# How does the largest cavitation bubble respond to frequency and pressure?

**Question.** Water is driven at 100 kHz with a pressure amplitude of 300 kPa (3 bar) and a static pressure of 100 kPa. How does the Apfel estimate of the largest bubble radius change when, one at a time, the frequency rises to 200 kHz, the amplitude to 360 kPa, or the static pressure to 120 kPa?

## The estimate

Far from the bubble the absolute pressure is $p_0-P_A\cos\omega t$, with $\omega=2\pi f$ and $P_A>p_0$. The model liquid is incompressible and inviscid, with an assumed density $\rho$ of 1000 kg/m³. Surface tension and the pressure inside the bubble are set to zero, and the small nucleus starts at radius zero.

1. **Tension.** Take $\cos\omega t\approx1-(\omega t)^2/2$ around the tension peak. The liquid is then under tension for
$$\Delta t=\frac{2}{\omega}\sqrt{\frac{2(P_A-p_0)}{P_A}},$$
with mean tension $\tfrac23(P_A-p_0)$.
2. **Growth.** Replace the tension by this constant mean. The Rayleigh equation $R\ddot R+\tfrac32\dot R^2=\tfrac{2}{3}(P_A-p_0)/\rho$ is solved by $R=Ut$ with $U=\tfrac23\sqrt{(P_A-p_0)/\rho}$. Growth ends at $R_1=U\,\Delta t$.
3. **Coasting.** The liquid's kinetic energy $2\pi\rho R_1^3U^2$ is spent against a constant $p_0$, doing work $\tfrac{4\pi}{3}p_0(R_{\max}^3-R_1^3)$.

Equating the two energies gives

$$R_{\max}=\frac{4}{3\omega}(P_A-p_0)\sqrt{\frac{2}{\rho P_A}}\left[1+\frac{2(P_A-p_0)}{3p_0}\right]^{1/3}.$$

The starting conditions give 46.0 µm.

## Prediction by reasoning

**Frequency up: smaller bubble.** $U$ and the coasting factor do not contain $\omega$, while $\Delta t\propto1/f$. Doubling $f$ halves $R_{\max}$.

**Amplitude up: larger bubble.** The growth speed, the tension time and the coasting factor all rise. With $s=P_A/p_0$, the local exponent is

$$n=\frac{\partial\ln R_{\max}}{\partial\ln P_A}=\frac12+\frac1{s-1}+\frac{2s}{3(1+2s)}.$$

At $s=3$ this is $n=9/7$, so a small relative rise in amplitude produces a larger relative rise in radius.

**Static pressure up: smaller bubble.** The same three factors fall. At fixed $\rho$ and $\omega$, multiplying both pressures by one factor multiplies $R_{\max}$ by its square root. The two pressure exponents therefore add to $1/2$, and the exponent for $p_0$ is $1/2-9/7=-11/14$.

For finite steps, the exponents also show which way the power-law prediction errs. Since

$$\frac{dn}{ds}=-\frac1{(s-1)^2}+\frac{2}{3(1+2s)^2}<0,$$

$n$ falls as the amplitude rises, so the power law overstates the growth. Raising $p_0$ lowers $s$ and makes $1/2-n$ more negative, so the power law understates the shrinkage.

The finite-step comparison of the power laws with the full formula is plotted for one pressure raised at a time from $P_A=$ 300 kPa and $p_0=$ 100 kPa, with the other pressure, $f$ and $\rho$ held fixed. Each pair of curves starts out together, and then the full formula falls below its power law, both for the growth with $P_A$ and for the shrinkage with $p_0$.

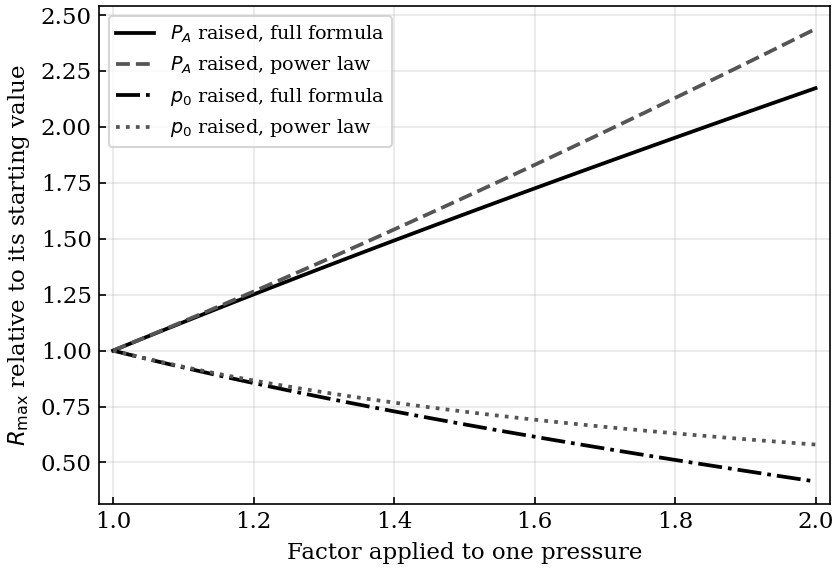

## Calculation

The predicted ratios use the exponents at the starting point. The calculated ratios use the full formula.

| Single change | Predicted ratio | Calculated ratio | New $R_{\max}$ (µm) |
|---|---:|---:|---:|
| $f$ to 200 kHz | 0.500 | 0.500 | 23.0 |
| $P_A$ to 360 kPa | 1.26 | 1.25 | 57.5 |
| $p_0$ to 120 kPa | 0.867 | 0.855 | 39.3 |

All three signs agree with the reasoning. The frequency ratio matches the prediction, and both calculated pressure ratios lie below their power-law values, as the sign of $dn/ds$ requires.